Dear colleague,

You asked whether a pumped gas of Li-6 atoms in an optical superlattice keeps an integer winding number when it is warm. It does, for a sufficiently long lattice. The quantity that winds is the phase of

$$z=\mathrm{Tr}\left[\rho\,e^{2\pi i\hat X/L}\right],\qquad \hat X=\sum_i x_i\,c_i^\dagger c_i .$$

This phase is the ensemble geometric phase. Below I derive its limit, its leading finite-size correction and the decay of $|z|$.

## Premises

1. The atoms are fermions in one spin state, without interactions. They live on a ring of $N$ cells of length $a$, with $L=Na$ and $N$ odd.
2. Cell $j$ has wells at $x_{jA}=ja$ and $x_{jB}=ja+a/2$, where $j=0,\dots,N-1$.
3. The state is $\rho=e^{-\beta(\hat H-\mu\hat n)}/Z$ with $\hat H=\sum_{ij}c_i^\dagger h_{ij}c_j$, $\hat n$ the atom number and $\beta=1/k_BT$ finite and positive. The matrix $h$ is translation invariant and of finite range.
4. Its two bands obey $\varepsilon_1(k)<\varepsilon_2(k)$ at every $k$.
5. Their averages over the Brillouin zone obey $\bar\varepsilon_1<\mu<\bar\varepsilon_2$.

Premise 5 concerns averages, so $\mu$ may lie inside the lower band, provided it is above that band's mean.

## Step 1: from Fock space to a determinant

For a one-particle matrix $M$, let $\Gamma(M)$ leave the vacuum unchanged and replace each $c_i^\dagger$ in a product state by $\sum_j c_j^\dagger M_{ji}$. Two replacements in succession give $\Gamma(M)\Gamma(M')=\Gamma(MM')$. Since $[\sum_{jl}c_j^\dagger A_{jl}c_l,\,c_i^\dagger]=\sum_jc_j^\dagger A_{ji}$, exponentiation gives $e^{c^\dagger Ac}=\Gamma(e^A)$.

The diagonal element of $\Gamma(M)$ in the state with occupied set $I$ is the principal minor $\det M_{II}$, by antisymmetry. The sum of all principal minors is $\det(1+M)$, hence

$$\mathrm{Tr}\,\Gamma(M)=\det(1+M).$$

Set $K=\beta(h-\mu)$ and let $T$ be the diagonal matrix with entries $e^{2\pi ix_i/L}$. Then

$$z=\frac{\det(1+e^{-K}T)}{\det(1+e^{-K})}.$$

The correlation matrix $G_{ij}=\langle c_j^\dagger c_i\rangle$ is $G=(e^K+1)^{-1}$, as one sees in the eigenbasis of $K$, where it contains the Fermi occupations. It follows that $1-G=(1+e^{-K})^{-1}$ and $(1-G)e^{-K}=G$. Multiplying the determinants,

$$\boxed{z=\det(1-G+GT)}$$

## Step 2: from $2N$ dimensions to two

Use the Bloch states

$$|k,\alpha\rangle=N^{-1/2}\sum_je^{ikx_{j\alpha}}|j\alpha\rangle,\qquad k_m=m\delta,\quad \delta=2\pi/L .$$

With this convention $T|k,\alpha\rangle=|k+\delta,\alpha\rangle$. Let $Q=2\pi/a$ and $V=\mathrm{diag}(1,-1)$. The well positions give $|k+Q,\alpha\rangle=V_{\alpha\alpha}|k,\alpha\rangle$, and therefore the $2\times2$ Bloch matrix obeys $h(k+Q)=V^\dagger h(k)V$.

Write $W_m=e^{-\beta(h(k_m)-\mu)}$. The matrix $C=e^{-K}T$ carries block $m$ to block $m+1$ with the factor $W_{m+1}$. The last step returns to block 0 with the factor $W_0V=VW_N$. One full circuit, starting from block 0, is

$$P=V\,W_NW_{N-1}\cdots W_1 .$$

The trace of $C^n$ vanishes unless $n=Nl$, and $\mathrm{Tr}\,C^{Nl}=N\,\mathrm{Tr}\,P^l$ by cyclicity. For small $y$,

$$\ln\det(1-yC)=-\sum_{l\ge1}\frac{y^{Nl}}{l}\mathrm{Tr}\,P^l=\ln\det(1-y^NP).$$

Both determinants are polynomials in $y$, so they agree for every $y$. At $y=-1$ and odd $N$,

$$z=\frac{\det(1+P)}{\prod_m\det(1+W_m)}=\frac{(1+p_1)(1+p_2)}{\prod_m\det(1+W_m)},$$

with $p_1,p_2$ the eigenvalues of $P$. The denominator is positive. For even $N$ the numerator is $\det(1-P)$, which adds $\pi$ to the limiting phase found below.

## Step 3: a frame that follows the bands

Choose normalised eigenvectors $u_s(k)$, smooth on the whole $k$ axis, with $\langle u_s|u_s'\rangle=0$; a prime denotes $d/dk$. Because the bands do not touch, $u_s(k+Q)$ and $V^\dagger u_s(k)$ differ by a phase, which defines $\phi_s$:

$$V\,u_s(k+Q)=e^{i\phi_s}u_s(k).$$

This is the Zak phase. To see it, take a smooth frame with $\tilde u_s(k+Q)=V^\dagger\tilde u_s(k)$ and put $u_s=e^{i\chi_s}\tilde u_s$. The condition $\langle u_s|u_s'\rangle=0$ requires $\chi_s'=i\langle\tilde u_s|\tilde u_s'\rangle$, so

$$\phi_s=\int_0^Qi\langle\tilde u_s|\tilde u_s'\rangle\,dk\pmod{2\pi}.$$

Let $U_m$ have columns $u_1(k_m),u_2(k_m)$, and let $S_m=U_m^\dagger U_{m-1}$. With $D_m=\mathrm{diag}(e^{-\beta(\varepsilon_1-\mu)},e^{-\beta(\varepsilon_2-\mu)})$ at $k_m$ and $\Phi=\mathrm{diag}(e^{i\phi_1},e^{i\phi_2})$,

$$P=U_0\,\Phi\,D_NS_N\cdots D_1S_1\,U_0^\dagger .$$

Define $g=\langle u_2|u_1'\rangle$ and $w=\mathrm{Im}(g^*g')$. Then $u_1'=gu_2$ and $u_2'=-g^*u_1$. Repeated differentiation gives

$$\langle u_1|u_1''\rangle=-|g|^2,\qquad\langle u_1|u_1'''\rangle=-g^*g'-(|g|^2)' .$$

Taylor expansion of the overlaps between $k$ and $k-\delta$ now yields

$$\mathrm{Re}\,S_{11}=1+O(\delta^2),\qquad \mathrm{Im}\,S_{11}=\tfrac16\delta^3w+O(\delta^4),$$

$$S_{12}=\delta g^*(k-\tfrac\delta2)+O(\delta^3),\qquad S_{21}=-\delta g(k-\tfrac\delta2)+O(\delta^3),$$

and $S_{22}=1+O(\delta^2)$.

## Step 4: the dominant eigenvalue

Let $\lambda_m=e^{-\beta(\varepsilon_1(k_m)-\mu)}$ and $r(k)=e^{-\beta(\varepsilon_2(k)-\varepsilon_1(k))}$, with $r_m=r(k_m)$. By premise 4 and $\beta>0$, $r(k)\le r_{\max}<1$.

Apply the factors $D_mS_m$ in turn to a vector proportional to $(1,q_0)$. The ratio of its components evolves as

$$q_m=r_m\frac{S_{21,m}+S_{22,m}q_{m-1}}{S_{11,m}+S_{12,m}q_{m-1}} .$$

Choose a constant $B$ with $r_{\max}(\max|g|+B)<B$, which is possible because $r_{\max}<1$. For small $\delta$ the recursion maps the disc $|q|\le B\delta$ into itself, and the final factor $\Phi$ rotates the disc. Brouwer's theorem supplies a fixed point, hence an eigenvector with $|q_m|\le B\delta$ throughout. Its eigenvalue is

$$p_1=e^{i\phi_1}\prod_{m=1}^N\lambda_m\left(S_{11,m}+S_{12,m}q_{m-1}\right).$$

Each bracket is $1+O(\delta^2)$ and there are $N$ of them. Thus $p_1=e^{i\phi_1}\prod_m\lambda_m\,[1+O(1/N)]$, which already shows that the phase converges.

The imaginary part can be taken further. The fixed point continues to all integers $m$, because the phases gained by $q$ and $S$ over one zone match. To the order needed, $q_m=r_m(S_{21,m}+q_{m-1})+O(\delta^3)$. Iterating backwards,

$$S_{12,m}q_{m-1}=-\delta^2\sum_{j\ge1}R_{m,j}\,g^*(\kappa)\,g(\kappa-j\delta)+O(\delta^4),$$

where $\kappa=k_m-\delta/2$ and $R_{m,j}=\prod_{i=1}^jr_{m-i}$.

Two expansions finish the calculation: $\mathrm{Im}[g^*(\kappa)g(\kappa-j\delta)]=-j\delta w+O(j^2\delta^2)$, and $R_{m,j}$ equals $r^j$ up to relative corrections that vanish linearly with $\delta$. The sums converge because $r_{\max}<1$. With $\sum_{j\ge1}jr^j=r/(1-r)^2$,

$$\mathrm{Im}\,(S_{12,m}q_{m-1})=\delta^3w\frac{r}{(1-r)^2}+O(\delta^4).$$

Also, $r/(1-r)^2=1/[4\sinh^2(\beta(\varepsilon_2-\varepsilon_1)/2)]$. I add the contribution of $S_{11}$ and sum over the zone. This gives $\arg p_1=\phi_1+\Delta_N+O(N^{-3})$, where

$$\Delta_N=\left(\frac{2\pi}{L}\right)^2\int_0^Qw\left[\frac16+\frac1{4\sinh^2(\beta(\varepsilon_2-\varepsilon_1)/2)}\right]dk .$$

## Step 5: limit of the phase and decay of the modulus

The product for $p_1$ gives $|p_1|=e^{N\beta(\mu-\bar\varepsilon_1)}[1+O(1/N)]$, where the mean over the $N$ momenta tends to the zone average. The determinant of $P$ has modulus $\prod_m e^{-\beta(\varepsilon_1+\varepsilon_2-2\mu)}$. Dividing by $|p_1|$,

$$|p_2|=e^{-N\beta(\bar\varepsilon_2-\mu)}[1+O(1/N)] .$$

By premise 5, $|p_1|$ grows exponentially and $|p_2|$ falls exponentially. So $(1+p_1)(1+p_2)$ equals $p_1$ up to an exponentially small relative error, and

$$\boxed{\arg z=\phi_1+\Delta_N+O(N^{-3})\pmod{2\pi}}$$

For the modulus, combine $|p_1|$ with the denominator from step 2. The identity $\ln(1+e^{-y})+y=\ln(1+e^y)$, used for the lower band, gives

$$\ln|z|=-cN+O(1/N),$$

$$c=\frac a{2\pi}\int_0^Q\left[\ln(1+e^{\beta(\varepsilon_1-\mu)})+\ln(1+e^{-\beta(\varepsilon_2-\mu)})\right]dk>0 .$$

Here the sum over momenta was replaced by an integral; for these smooth periodic functions the error falls faster than any power of $1/N$.

## Step 6: why the winding is an integer

Let $h$ depend smoothly on a cycle parameter $\tau$, return to itself at $\tau=2\pi$, and satisfy premises 4 and 5 at every $\tau$. The constants in the error bounds are then bounded over the closed cycle. For each fixed finite $T>0$ there is an $N_0(T)$ such that, for odd $N\ge N_0$, $z(\tau)$ is nonzero and its phase stays within less than $\pi$ of $\phi_1(\tau)$.

A continuous, nonzero, closed curve $z(\tau)$ has an integer winding number. The bound on the phase difference makes it equal to the winding number of $e^{i\phi_1(\tau)}$. That integer is the Chern number of the lower band, with the sign fixed by this definition of $\phi_1$. Temperature enters $N_0$ and $|z|$, while the integer stays fixed.

## Your superlattice

Take hopping amplitudes $-J_1$ within a cell and $-J_2$ between cells, with well energies $+\Delta$ on A and $-\Delta$ on B. The cycle is

$$J_1=J+\eta\cos\tau,\quad J_2=J-\eta\cos\tau,\quad\Delta=D\sin\tau .$$

With $\theta=ka/2$, $\sigma=J_1+J_2$ and $\nu=J_1-J_2$, the Bloch matrix has diagonal $(\Delta,-\Delta)$ and $h_{AB}=-(\sigma\cos\theta+i\nu\sin\theta)$. The bands are $\mp E$, where

$$E^2=\Delta^2+\sigma^2\cos^2\theta+\nu^2\sin^2\theta .$$

**Zak phase.** A lower-band vector in the frame of step 3 is $\tilde u_1=e^{-i\theta}(-h_{AB},E+\Delta)/\sqrt{2E(E+\Delta)}$. The prefactor contributes $\pi$ to the integral, and the phase of $h_{AB}$ contributes the rest:

$$\phi_1=\pi-\frac{\sigma\nu}2\int_0^\pi\frac{d\theta}{E(E+\Delta)} .$$

**Correction.** Let $\Pi=(1-\mathbf n\cdot\boldsymbol\sigma)/2$ project on the lower band, with $\boldsymbol\sigma$ the Pauli matrices and $\mathbf n=\mathbf d/E$, $\mathbf d=(-\sigma\cos\theta,\nu\sin\theta,\Delta)$. In the frame of step 3, $\mathrm{Tr}(\Pi\Pi'\Pi'')=\langle u_1'|u_1''\rangle=g^*g'$. The Pauli trace then gives $w=-\mathbf n\cdot(\mathbf n'\times\mathbf n'')/4$. Using $\theta$ as variable, $\mathbf d\cdot(\mathbf d'\times\mathbf d'')=-\Delta\sigma\nu$, so $w=\Delta\sigma\nu/(4E^3)$. The momentum step becomes $\pi/N$, and

$$\Delta_N=\frac{\pi^2}{N^2}\int_0^\pi\frac{\Delta\sigma\nu}{4E^3}\left[\frac16+\frac1{4\sinh^2\beta E}\right]d\theta .$$

**Winding.** Let $\sigma>0$. Adding the integrals for $\Delta$ and $-\Delta$ gives $\phi_1(\Delta)+\phi_1(-\Delta)=2\pi-\pi\,\mathrm{sgn}\,\nu$. Both integrands are positive, so $0<\phi_1<\pi$ for $\nu>0$ and $\pi<\phi_1<2\pi$ for $\nu<0$. As $\nu\to0$ with $\Delta>0$, $\phi_1\to\pi$; with $\Delta<0$, the sum rule gives $\phi_1\to0$ or $2\pi$. Along the cycle $e^{i\phi_1}$ passes from the upper half-plane through $-1$ to the lower one, and back through $+1$. It winds once, anticlockwise.

**Numbers.** The atomic mass is 6.015 amu. I assume a well spacing $d=a/2$ of 500 nm and use $E_R=h_P^2/(8md^2)$ as energy unit, with $h_P$ Planck's constant; $E_R/h_P$ is 33.2 kHz. The other assumed parameters, in units of $E_R$, are $J$ = 0.08, $\eta$ = 0.06, $D$ = 0.12 and $\mu$ = 0.02. The assumed temperature is 2 × 10⁻⁷ K, so $k_BT$ is 0.126 $E_R$.

Since $D=2\eta$ and $J>\eta$, the smallest band separation is $2D$ at every $\tau$, or 0.240 $E_R$. The chemical potential lies in this gap throughout the cycle.

At $\tau=\pi/4$ the Zak phase is 2.5242 rad. The determinant of step 1, evaluated with the full real-space matrix, gives:

| $N$ | $\arg z$ (rad) | $\arg z-\phi_1$ (rad) | $\Delta_N$ (rad) | $\lvert z\rvert$ |
|---|---|---|---|---|
| 11 | 2.5314 | 0.00718 | 0.00727 | 0.00260 |
| 21 | 2.5262 | 0.00199 | 0.00200 | 1.35 × 10⁻⁵ |
| 41 | 2.5247 | 5.23 × 10⁻⁴ | 5.24 × 10⁻⁴ | 3.36 × 10⁻¹⁰ |

The phase approaches the Zak phase while the modulus collapses. The predicted decay constant is $c$ = 0.531 per cell; the longest chain gives $-\ln|z|/N$ = 0.532.

For the shortest chain I also evaluated $z$ at $\tau=0,\pi/2,\pi,3\pi/2$. The successive phase steps around the cycle, each taken between $-\pi$ and $\pi$, are 0.250, 0.250, 0.250 and 0.250 turns. Their sum is 1.00 turn, matching the winding derived above.

Does the phase still gain exactly one turn when the gas is much warmer? The plot follows $\arg z$ continuously around the cycle for $N$ = 11 at 2 × 10⁻⁷ K and at 3 × 10⁻⁶ K, with the lattice parameters and $\mu$ held at the values above. The warmer gas advances less evenly, but both curves end one full turn above their starting points.

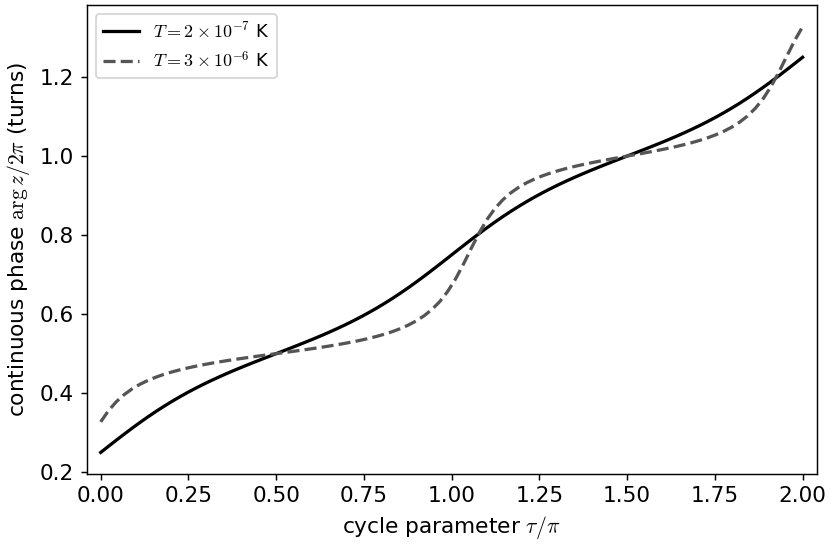

The modulus sets your sampling cost. Each independent site-resolved snapshot of this model yields one value of $e^{2\pi iX/L}$, of unit modulus. The mean of $M$ snapshots has mean-square error $(1-|z|^2)/M$. At $\tau=\pi/4$ and the shortest chain, the root-mean-square error equals $|z|$ itself at $M$ = 1.5 × 10⁵. Since $|z|$ falls as $e^{-cN}$, the number of snapshots needed for a fixed relative error grows as $e^{2cN}$.